# Why a trapped charge packet drifts as a power of time

**Aim.** Electrons sit in the nitride layer of a charge-trap memory cell. They escape from traps, drift, and are caught again. You will derive their mean displacement, turn it into a loss of threshold voltage, and find when the far wall of the layer ends the power law. At each *Predict*, cover the lines below and answer first.

## Premises and conventions

1. The layer is planar. The coordinate $x$ runs from the starting plane of the packet towards the gate. The blocking oxide begins at $x=d$.
2. At $t=0$ all electrons of the packet are mobile and at $x=0$.
3. A constant field of magnitude $F$ drives mobile electrons towards the gate with velocity $v=\mu F$. Diffusion is left out.
4. A mobile electron is caught at the constant rate $1/\tau_0$, so its mean drift distance between captures is $\ell=v\tau_0$. The traps are so sparsely filled that occupancy does not change this rate.
5. Trap depth $E\ge 0$ is measured downwards from the shallowest trap. A capture selects the depth with probability density
$$g(E)=\frac{1}{kT_0}\,e^{-E/kT_0}.$$
6. A trapped electron escapes at the rate $r(E)=\nu e^{-E/kT}$. Here $\nu$ is the escape rate of the shallowest trap at the temperature $T$ of the experiment.
7. $T<T_0$, and $\alpha=T/T_0$, so $0<\alpha<1$.

Until the wall is introduced, the layer is treated as unbounded in the direction of drift.

## Step 1: Ask when an electron passes a plane

Let $Q(x,t)$ be the fraction of the packet that has passed the plane $x$ by time $t$. Motion is forward, so an electron that has passed stays beyond.

**Predict:** which two contributions make up the time needed to reach $x$?

They are the drift time $x/v$ and the sum of all waits in traps on the way. Captures occur at a constant rate per drift distance, $1/\ell$. Their number $n$ is therefore Poisson distributed with mean $x/\ell$.

A wait at depth $E$ is exponentially distributed with rate $r(E)$. The Laplace transform of its density is $r/(s+r)$. Averaged over depth, one wait contributes
$$\psi(s)=\int_0^\infty g(E)\,\frac{r(E)}{s+r(E)}\,dE .$$
The waits are independent, so $n$ of them contribute $\psi^n$. Averaging over $n$ gives
$$\sum_{n=0}^{\infty}e^{-x/\ell}\frac{(x/\ell)^n}{n!}\,\psi^n=e^{-(x/\ell)(1-\psi)} .$$
The drift time adds the factor $e^{-sx/v}$. Passing from the density of the arrival time to its cumulative fraction divides the transform by $s$. Hence
$$\hat Q(x,s)=\frac1s\,e^{-x\kappa(s)},\qquad \kappa(s)=\frac{s}{v}+\frac{1-\psi(s)}{\ell}.$$

## Step 2: Get the mean from the passing fraction

For a non-negative displacement, $\langle x\rangle=\int_0^\infty Q\,dx$ and $\langle x^2\rangle=\int_0^\infty 2x\,Q\,dx$. Both follow from exchanging the order of integration. In Laplace space they become
$$\widehat{\langle x\rangle}=\frac{1}{s\,\kappa(s)},\qquad \widehat{\langle x^2\rangle}=\frac{2}{s\,\kappa(s)^2}.$$
What remains is the behaviour of $\kappa$ at small $s$, which governs long times.

## Step 3: Let the exponential tail act

Since $\int g\,dE=1$,
$$1-\psi(s)=\int_0^\infty g(E)\,\frac{s}{s+r(E)}\,dE .$$
Substitute $u=e^{-E/kT}$. Then $r=\nu u$, and
$$g(E)\,dE\;\to\;\alpha u^{\alpha-1}du,\qquad 0<u<1,$$
where the reversed limits have absorbed the minus sign.

**Predict:** if $1-\psi$ were proportional to $s$ at small $s$, the mean wait would be finite. Is it?

The mean wait is
$$\int_0^\infty\frac{g(E)}{r(E)}\,dE=\frac{\alpha}{\nu}\int_0^1u^{\alpha-2}\,du ,$$
which diverges for $\alpha<1$. A different power of $s$ must appear.

Put $S=s/\nu$ and $y=u/S$:
$$1-\psi=\alpha S^\alpha\int_0^{1/S}\frac{y^{\alpha-1}}{1+y}\,dy .$$
As $S\to0$ the upper limit goes to infinity. The standard integral is
$$\int_0^\infty\frac{y^{\alpha-1}}{1+y}\,dy=\frac{\pi}{\sin\pi\alpha}.$$
The piece beyond $1/S$ must be subtracted. There $1/(1+y)=1/y-1/y^2+\dots$, so this piece contributes $\alpha S/(1-\alpha)+O(S^2)$. With
$$c=\frac{\pi\alpha}{\sin\pi\alpha}$$
we have
$$1-\psi=cS^\alpha-\frac{\alpha}{1-\alpha}S+O(S^2).$$
The drift time adds $s\ell/v=s\tau_0=\nu\tau_0S$ to $\ell\kappa$. Therefore
$$\ell\kappa=cS^\alpha-bS+O(S^2),\qquad b=\frac{\alpha}{1-\alpha}-\nu\tau_0 .$$

## Step 4: Return to time

**Predict:** which power of $t$ has a transform proportional to $s^{-1-\alpha}$?

For $p>-1$,
$$\int_0^\infty t^p e^{-st}\,dt=\frac{\Gamma(1+p)}{s^{1+p}} ,$$
so the answer is $t^\alpha$.

To invert the small-$s$ expansion term by term, we need the singularities of $1/(s\kappa)$. Write
$$\frac{\kappa}{s}=\frac1v+\frac1\ell\int_0^\infty\frac{g(E)}{s+r(E)}\,dE .$$
This is positive for $s>0$. For non-real $s$ its imaginary part is non-zero, because every part of the integral contributes with the same sign. Thus $1/(s\kappa)$ is analytic away from the non-positive real axis. The inversion contour can be wrapped around that axis, and Watson's lemma then applies at the branch point $s=0$.

The expansion of the transform is
$$\frac1{s\kappa}=\frac{\ell}{s}\left[\frac{S^{-\alpha}}{c}+\frac{b}{c^2}S^{1-2\alpha}+\dots\right].$$
Its leading term gives

$$\boxed{\;\langle x\rangle=\frac{\ell}{\Gamma(1+\alpha)}\,\frac{\sin\pi\alpha}{\pi\alpha}\,(\nu t)^{\alpha},\qquad \alpha=\frac{T}{T_0}\;}$$

This is the long-time law for $\nu t\to\infty$ at fixed $\nu\tau_0$. The ratio of the second term to the first is
$$\rho(t)=\frac{b\,\Gamma(1+\alpha)}{c\,\Gamma(2\alpha)}\,(\nu t)^{\alpha-1},$$
which decays because $\alpha<1$.

**Check at a special point.** Set $\alpha=1/2$ and $\tau_0=0$ at fixed $\ell$. Wrapping the contour around the cut then gives the mean in full:
$$\frac{\langle x\rangle}{\ell}=1+\int_0^1\frac{1-e^{-q^2\nu t}}{q^2\left[(\operatorname{artanh}q)^2+\pi^2/4\right]}\,dq .$$
At $\nu t=$ 1 × 10⁴ this integral formula gives 72.242. The first two terms of the expansion give 72.240.

## Step 5: Convert displacement into threshold loss

Let the packet hold $N_s$ electrons per area, so the magnitude of its areal charge is $\sigma=eN_s$. At threshold the channel condition fixes the electric displacement below the packet.

**Predict:** what does Gauss's law require between packet and gate?

The electric displacement there must be larger by $\sigma$, because the extra field lines from the gate end on the electrons. The gate voltage must supply the extra potential drop. For a sheet at $x$, with blocking-oxide thickness $d_b$ and permittivity $\varepsilon_b$, and nitride permittivity $\varepsilon_N$,
$$\Delta V_T=\sigma\left(\frac{d_b}{\varepsilon_b}+\frac{d-x}{\varepsilon_N}\right).$$
This is linear in $x$. For a spread packet, superposition replaces $x$ by its mean. The loss since $t=0$ is
$$\mathcal L(t)=\Delta V_T(0)-\Delta V_T(t)=\frac{\sigma}{\varepsilon_N}\langle x\rangle\propto(\nu t)^{T/T_0}.$$
The loss inherits the exponent of the displacement. It is positive because the drift is towards the gate.

The constant-field premise can be checked. Hold the gate and channel potentials fixed. The packet's own field then adds no net voltage across the stack, so its displacements on the two sides of a sheet point in opposite directions. By Gauss's law their magnitudes sum to $\sigma$. Hence the packet changes the nitride field by at most $\sigma/\varepsilon_N$, and this must be small compared with $F$.

## Step 6: Bring in the wall

Now let an electron that reaches the blocking oxide at $x=d$ stay there. Its displacement becomes $\min(x,d)$, where $x$ is the displacement it would have had without the wall. Call the new mean $X(t)$.

**Predict:** can the wall matter before $\langle x\rangle$ reaches $d$?

It can, because the fastest electrons arrive first. The wall removes the packet average of $x-d$, counted as zero for electrons with $x\le d$. To bound this amount, use
$$\frac{x^2}{4d}-(x-d)=\frac{(x-2d)^2}{4d}\ge0 .$$
It follows that $\langle x\rangle-X\le\langle x^2\rangle/(4d)$. From Steps 2 and 3, the leading second moment is
$$\langle x^2\rangle=\frac{2\,(\ell/c)^2(\nu t)^{2\alpha}}{\Gamma(1+2\alpha)} .$$
Dividing by the leading mean gives an upper bound on the relative reduction, to leading order at long times:
$$\frac{\langle x\rangle-X}{\langle x\rangle}\le\eta(t)=\frac{\Gamma(1+\alpha)^2}{2\,\Gamma(1+2\alpha)}\,\frac{\langle x\rangle}{d}.$$
If a reduction up to $\eta_0$ is accepted, the power law is safe from the wall at least until
$$t_b=\frac1\nu\left[\frac{2\eta_0\,d\,c\,\Gamma(1+2\alpha)}{\ell\,\Gamma(1+\alpha)}\right]^{1/\alpha}.$$

For later times we need $X$ itself. Define the packet scale $D(t)=(\ell/c)(\nu t)^\alpha$. At long times, with $x/D$ held fixed, the transform of $Q$ tends to
$$\frac1s\exp\left[-\frac{x\,c}{\ell}\left(\frac{s}{\nu}\right)^\alpha\right].$$
Since $Q$ never decreases with time, the continuity theorem for Laplace transforms carries this limit over to $Q$. Expand the exponential and invert each power of $s$:
$$Q(x,t)=\sum_{n=0}^{\infty}\frac{(-x/D)^n}{n!\,\Gamma(1-\alpha n)} .$$
The reflection formula bounds $|1/\Gamma(1-\alpha n)|$ by $\Gamma(\alpha n)/\pi$ for $n\ge1$. The factorial grows faster because $\alpha<1$, so the series converges for every $x/D$.

**Predict:** which integral of $Q$ gives the mean of $\min(x,d)$?

It is $X=\int_0^dQ\,dx$, since no electron passes beyond $d$. With $z=d/D(t)$,
$$X(t)=d\sum_{n=0}^{\infty}\frac{(-z)^n}{(n+1)!\,\Gamma(1-\alpha n)} .$$
As $t\to\infty$, $z\to0$ and $X\to d$. The redistribution loss therefore saturates at $\sigma d/\varepsilon_N$.

## Numerical illustration: from microseconds to a second

Consider a model silicon nitride layer at 25 °C, that is $T=$ 298.15 K, with $T_0=$ 600 K. The exponent is $\alpha=$ 0.497.

The given geometry and charge are $d=$ 100 nm and $N_s=$ 3 × 10¹¹ cm⁻². The remaining values are assumed parameters of the model:

- shallowest-trap escape rate $\nu=$ 1 × 10⁸ s⁻¹;
- field $F=$ 1 × 10⁶ V/cm;
- mobile-state mobility $\mu=$ 0.1 cm²/(V s);
- capture time $\tau_0=$ 1 × 10⁻¹² s;
- relative permittivity of the nitride, 7.5.

These give $\ell=\mu F\tau_0=$ 1 nm. The packet's own field is at most 7.24 percent of $F$.

**Predict:** by what factor should the loss grow between the first two times in the table, before the wall matters?

The law gives $(t_2/t_1)^\alpha=$ 3.14. In the table, the first two losses use the power law. The last two use the series for $X$.

| $t$ (s) | $\langle x\rangle$ without wall (nm) | $X$ with wall (nm) | loss (mV) |
|---|---|---|---|
| 1 × 10⁻⁶ | 7.13 | at least 6.93 | 51.6 |
| 1 × 10⁻⁵ | 22.4 | at least 20.4 | 162 |
| 1 × 10⁻⁴ | 70.3 | 58.9 | 427 |
| 1 | 6830 | 99.5 | 720 |

The lower bounds in the first two rows are those of the leading long-time law. At the first time, the next term of the expansion is 5.5 percent of the leading one. At the second time it is 1.7 percent.

For an accepted wall reduction of $\eta_0=$ 10 percent, the bound guarantees safety at least until $t_b=$ 0.0129 ms. Between the last two rows the loss grows by a factor 1.69, whereas the unbounded power law would give 97.2. The curve is bending towards its plateau of 724 mV.

The threshold-voltage loss $\mathcal L$ is plotted against time for the model layer, with $T=$ 298.15 K, $d=$ 100 nm and all other parameters fixed at the values above. The series with the wall falls progressively below the power law and bends towards the plateau. The power law without the wall crosses the plateau and keeps rising.

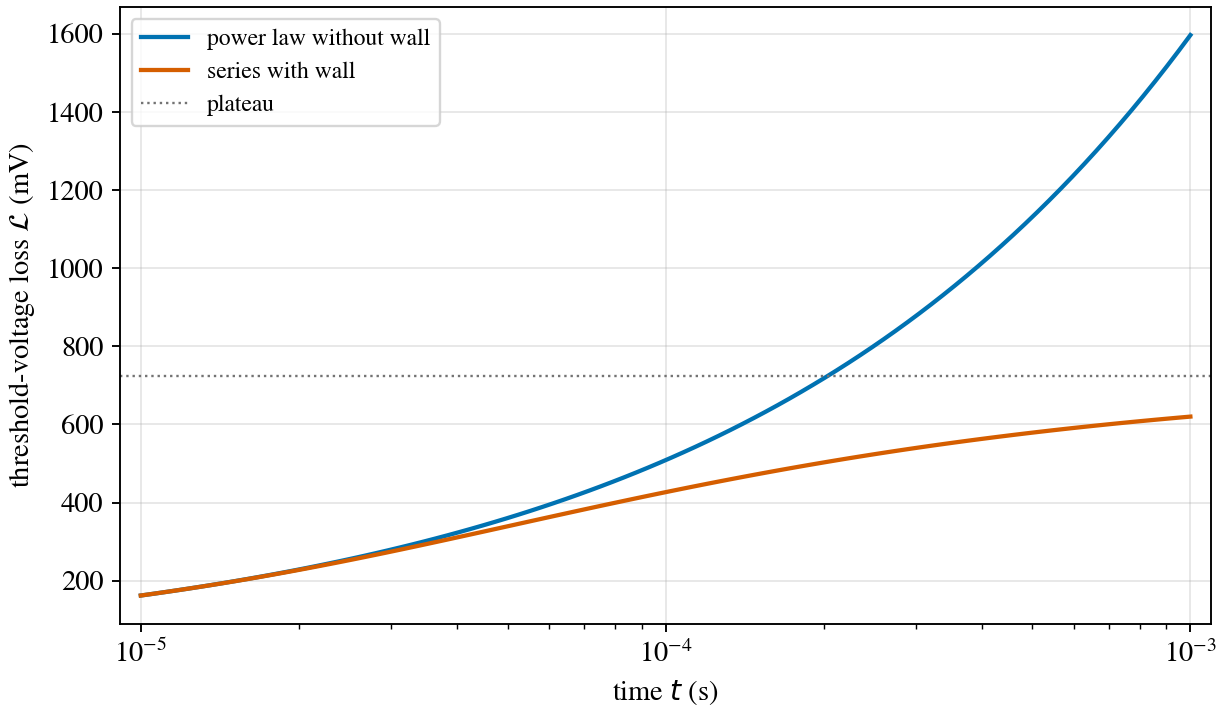

For this model, the redistribution loss rises as $t^{T/T_0}$ once $\nu t\gg1$ and while the wall is still unimportant. The arrival of electrons at the blocking oxide ends that rise before the first second is over.